# A wrong Scarf II spectrum from mixed Casimir conventions

**The attempt below is wrong.** It pairs the Casimir eigenvalue $j(j+1)$ with a ladder label that belongs to $k(k-1)$, and it puts the ground state beneath the floor of the well. At each **Predict**, work out the next step before reading on.

## The algebra and the well

A particle of constant mass $M$ moves on a line. Lengths are in units of $a$ and energies in units of $\varepsilon=\hbar^2/(2Ma^2)$, so that $H_m=-d^2/dx^2+V_m(x)$. A bound state is a square-integrable solution with $E<0$. An auxiliary variable $\phi$ carries a real weight $m$ through $\Psi=e^{im\phi}\psi(x)$, and norms are integrals over $x$.

Define

$$J_0=-i\partial_\phi,\qquad J_\pm=e^{\pm i\phi}\left[\pm\partial_x+\left(i\partial_\phi\mp\tfrac12\right)F+G\right],$$

where the real functions $F(x)$ and $G(x)$ obey

$$F'=1-F^2,\qquad G'=-FG.$$

The factors $e^{\pm i\phi}$ shift the weight by one, so $[J_0,J_\pm]=\pm J_\pm$. With

$$W_m=\left(m-\tfrac12\right)F-G,\qquad L_m=\frac{d}{dx}+W_m,$$

$J_-$ acts on the function $\psi$ of weight $m$ as $-L_m$, and $J_+$ acts as $-L_{m+1}^\dagger$.

**Predict.** What are the products $J_+J_-$ and $J_-J_+$ at weight $m$?

They are $-d^2/dx^2+W_m^2-W_m'$ and $-d^2/dx^2+W_{m+1}^2+W_{m+1}'$. Substituting $F^2=1-F'$ and $FG=-G'$ gives

$$J_+J_-=H_m+\left(m-\tfrac12\right)^2,\qquad J_-J_+=H_m+\left(m+\tfrac12\right)^2,\tag{1}$$

with

$$V_m=\left(\tfrac14-m^2\right)F'+2mG'+G^2.$$

Subtraction gives $[J_+,J_-]=-2J_0$, which closes su(1,1). The Casimir operator is

$$C=J_0^2-J_0-J_+J_-=-H_m-\tfrac14.\tag{2}$$

It commutes with all three generators, so $J_\pm$ carry a solution in $V_m$ to one in $V_{m\pm1}$ at the same energy.

The choice $F=\tanh x$, $G=b\operatorname{sech}x$ with real $b$ gives the Scarf II well,

$$V_m=\left(b^2-m^2+\tfrac14\right)\operatorname{sech}^2x-2mb\operatorname{sech}x\tanh x.$$

We seek its levels for $m>\tfrac12$; it is asymmetric when $b\ne0$. For numbers, take a model semiconductor quantum well with assumed parameters: an effective mass of 0.1 electron masses, $a$ = 5 nm, $m$ = 3 and $b$ = 1. Its energy unit is $\varepsilon$ = 15.2 meV.

## The wrong attempt

1. By (2), a state with Casimir eigenvalue $c$ has energy $E=-c-\tfrac14$.
2. Label each ladder by its lowest weight $j$. The state $n$ steps up has $m=j+n$.
3. Take the Casimir eigenvalue to be $c=j(j+1)$.
4. Then $E=-(j+\tfrac12)^2$, and a decaying tail $e^{-(j+1/2)|x|}$ requires $j+\tfrac12>0$.

The result is

$$\tilde E_n=-\left(m-n+\tfrac12\right)^2,\qquad 0\le n<m+\tfrac12.\qquad\textbf{(wrong)}$$

For the model well this claims four levels, the lowest at -186.7 meV.

## The symptom

**Predict.** Can you reject this ground state without solving a differential equation?

The kinetic energy is positive, so a bound level lies above the minimum of the potential. Using $\operatorname{sech}^2x+\tanh^2x=1$, complete the square:

$$V_m=-m^2+\left(m\tanh x-b\operatorname{sech}x\right)^2+\tfrac14\operatorname{sech}^2x>-m^2.$$

Yet $\tilde E_0=-(m+\tfrac12)^2$ lies below $-m^2$. The claimed level is beneath the floor for every $b$ and every $m>\tfrac12$. In the model, numerical minimisation puts the floor at -133.7 meV, which is 53.0 meV above the claimed level.

A second test points to the cause. For a normalised state of energy $E$, equation (1) gives

$$\|L_m\psi\|^2=E+\left(m-\tfrac12\right)^2.$$

The state with $n=0$ is the bottom of its ladder, so this squared norm must vanish. Inserting $\tilde E_0$ gives $-2m$, a negative number.

## The faulty line

**Predict.** Apply $C$ to a state of weight $k$ that $J_-$ annihilates. Which of the four lines does the result contradict?

The term $J_+J_-$ in (2) drops out, leaving

$$c=k^2-k=k(k-1).$$

**Line 3 is the faulty one.** Line 2 has already defined $j$ as the lowest weight, and that definition forces $c=j(j-1)$.

The form $j(j+1)$ is valid with a different meaning of $j$. The equation $j(j+1)=k(k-1)$ has the roots $j=k-1$ and $j=-k$, so the lowest weight is then $j+1$ or $-j$. The attempt took its eigenvalue from one convention and its ladder from the other.

## The mended derivation

Keep $k$ as the lowest weight. The condition $L_k\psi=0$ is a first-order equation, with the solution

$$\psi_k(x)\propto(\cosh x)^{-(k-1/2)}\exp\left[b\arctan(\sinh x)\right].$$

**Predict.** For which $k$ is this function square-integrable, and does $b$ matter?

The exponential factor stays between two positive constants, so the tails are proportional to $e^{-(k-1/2)|x|}$. The condition is $k>\tfrac12$, whatever the value of $b$. By (2), the energy is

$$E=-k(k-1)-\tfrac14=-\left(k-\tfrac12\right)^2.$$

Now climb the ladder. By (1), raising a state from weight $\mu\ge k$ multiplies its squared norm by

$$\left(\mu+\tfrac12\right)^2-\left(k-\tfrac12\right)^2=(\mu+k)(\mu-k+1)>0.$$

Each step therefore gives a nonzero bound state. After $n$ steps the weight is $m=k+n$, and

$$\boxed{E_n=-\left(m-n-\tfrac12\right)^2,\qquad n=0,1,\dots,\quad n<m-\tfrac12.}$$

The other convention agrees when used throughout: $j=k-1=m-n-1$ turns $-(j+\tfrac12)^2$ into the same $E_n$.

**Predict.** Could a bound state exist that lies on none of these ladders?

For any weight $\mu$, integration by parts gives

$$\langle\psi|H_\mu|\psi\rangle=\int\left[\,|\psi'-2\mu G\psi|^2+(1-4\mu^2)\left(G^2+\tfrac14F'\right)|\psi|^2\right]dx.$$

Since $F'=\operatorname{sech}^2x>0$, this is non-negative for $|\mu|\le\tfrac12$, and those potentials have no bound state. Lowering a bound state gives either zero or another bound state of the same energy. Unit steps down from $m>\tfrac12$ cannot skip the interval $|\mu|\le\tfrac12$, so the descent must end by annihilation at some $k>\tfrac12$. The boxed list is complete, and the model well holds three levels.

Does the mended ground state pass the test that the attempt failed? The plot shows $E_0$, $\tilde E_0$ and the minimum of $V_m$ against the weight $m$, with $b$ = 1 and $\varepsilon$ = 15.2 meV held fixed. Throughout the range $E_0$ stays above the floor and $\tilde E_0$ beneath it; in the model well, at $m$ = 3, they lie at -95.2 meV and -186.7 meV, on either side of the floor at -133.7 meV.

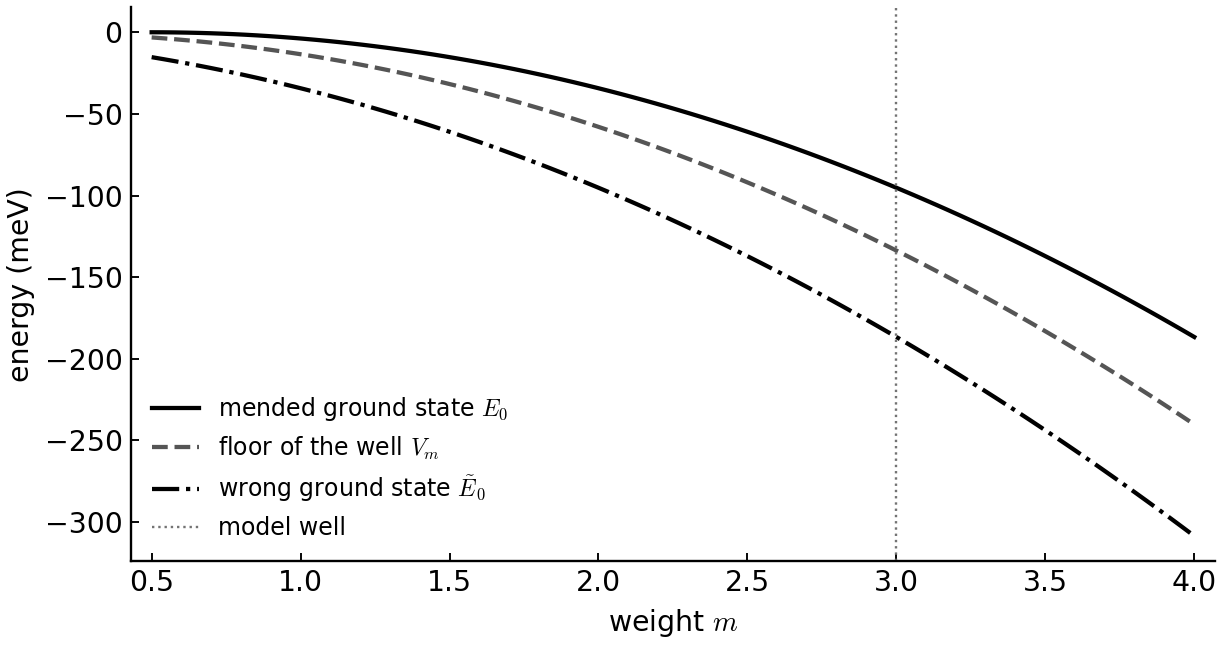

## The size of the error

**Predict.** Does the slip shift all levels by the same amount?

At equal $n$,

$$\tilde E_n-E_n=-\left(m-n+\tfrac12\right)^2+\left(m-n-\tfrac12\right)^2=-2(m-n).$$

The error is independent of $b$ and largest in magnitude for the ground state. For the model well:

| $n$ | Wrong $\tilde E_n$ (units of $\varepsilon$) | Mended $E_n$ (units of $\varepsilon$) | Error (units of $\varepsilon$) | Error (meV) |
|---|---|---|---|---|
| 0 | -12.25 | -6.25 | -6.00 | -91.4 |
| 1 | -6.25 | -2.25 | -4.00 | -61.0 |
| 2 | -2.25 | -0.25 | -2.00 | -30.5 |
| 3 | -0.25 | no such state | not defined | not defined |

The ground-state binding energy is 95.2 meV, and the attempt overstates it by a factor of 1.96. For $m>\tfrac32$ the spacing of the two lowest levels is $2m-2$, while the attempt gives $2m$. In the model these are 61.0 meV and 91.4 meV.

**Predict.** Would you catch the slip by checking that every true energy appears in the wrong list?

You would not, because $\tilde E_{n+1}=E_n$. Replacing $m$ by $m+1$ in the boxed result shows that the wrong list is the spectrum of the neighbouring well $V_{m+1}$. It contains every level of $V_m$ and one more, the ground state of $V_{m+1}$, which $J_-$ annihilates and which therefore has no partner in $V_m$.